## Appendix: Independent sites in dimer-induced row order

**Model.** Arsenic dimers on (001) GaInAs make two alternating kinds of subsurface cation row, $a$ and $b$, inequivalent. Let A be the cation (Ga or In) that the dimers favour on $a$, and let $x_a$ and $x_b$ be the fractions of $a$ and $b$ sites that hold A. Exchanging an A on $a$ with a B on $b$ costs $W>0$. The layer is in equilibrium at temperature $T$, with mean composition $x=1/2$ and order $S=x_a-x_b$.

**Where the assumption enters.** Suppose that the energy of a cation depends on its row but not on its neighbours. Replacing B by A then changes the energy by $-W/2$ on $a$ and by $+W/2$ on $b$. With a common exchange potential $\mu$,

$$\frac{x_a}{1-x_a}=e^{(\mu+W/2)/kT},\qquad \frac{x_b}{1-x_b}=e^{(\mu-W/2)/kT}.$$

Division gives $x_a(1-x_b)/[x_b(1-x_a)]=e^{W/kT}$. At $x=1/2$, $x_a=(1+S)/2$ and $x_b=(1-S)/2$, so

$$S=S_0=\tanh\frac{W}{4kT}.$$

**Dropping it.** Let nearest neighbours in the layer interact, with energy $-J$ for a like pair and $+J$ for an unlike pair. The cation sites form a square lattice, so each site has two neighbours in its own row and one in each adjacent row. Set $\tau_i=+1$ for A on $a$ or B on $b$, and $\tau_i=-1$ otherwise. The terms of the energy that contain $\tau_i$ are

$$-\tau_i\left(\frac W4+JX_i\right),\qquad X_i=\tau_1+\tau_2-\tau_3-\tau_4,$$

where 1 and 2 are the neighbours in the same row, and 3 and 4 those in the adjacent rows. The minus signs arise because like atoms in adjacent rows have opposite $\tau$.

Take a finite periodic layer with an even number of rows and four distinct neighbours per site. At $\mu=0$, interchanging A and B while shifting the layer by one row leaves the energy unchanged, which gives $x=1/2$. In terms of $\tau$ all sites are equivalent, so $\langle\tau_i\rangle=S$ everywhere. Averaging first over $\tau_i$ with its neighbours fixed gives

$$S=\left\langle\tanh\left(\frac{W}{4kT}+KX_i\right)\right\rangle,\qquad K=\frac{J}{kT}.$$

Expansion in $K$ yields

$$S=S_0+K(1-S_0^2)\langle X_i\rangle-K^2S_0(1-S_0^2)\langle X_i^2\rangle+O(K^3).$$

Since $\langle X_i\rangle=2S-2S=0$, the linear term vanishes. To lowest order the four neighbours are independent, each with variance $1-S_0^2$, so $\langle X_i^2\rangle=4(1-S_0^2)$. The first correction is therefore

$$\boxed{S=S_0\left[1-4\left(\frac{J}{kT}\right)^2(1-S_0^2)^2\right]+O(K^3)}$$

It lowers the order for either sign of $J$: the mean effects of the two kinds of neighbour cancel, while their fluctuations remain.

Inserting this $S$ into the independent-site formula returns an apparent exchange energy

$$W_{\rm app}=4kT\,\operatorname{artanh}S\simeq W-\frac{16J^2}{kT}S_0(1-S_0^2).$$

**Size.** Take $T=$ 900 K, with assumed model energies $W=$ 200 meV and $J=$ 10 meV. Then $S_0=$ 0.5681, and the correction lowers it by 3.1% to $S=$ 0.5508. The apparent exchange energy falls by 7.9 meV. A complete sum over the states of a periodic layer of 4 × 4 sites, with the same energies, gives $S=$ 0.5502. These numbers belong to the model with the assumed energies.

The order is greatest at $J=0$ and falls off equally for both signs of $J$; the second-order result follows the complete sum at small $|J|$ and departs from it as $|J|$ grows. The curves show $S$ against $J$ from these two calculations at fixed $T=$ 900 K and $W=$ 200 meV, with the independent-site value $S_0$ as a horizontal line.

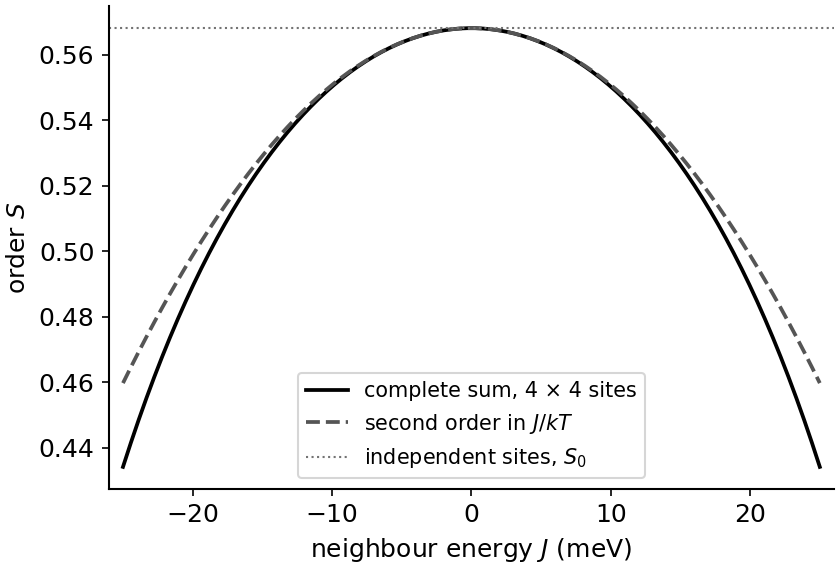

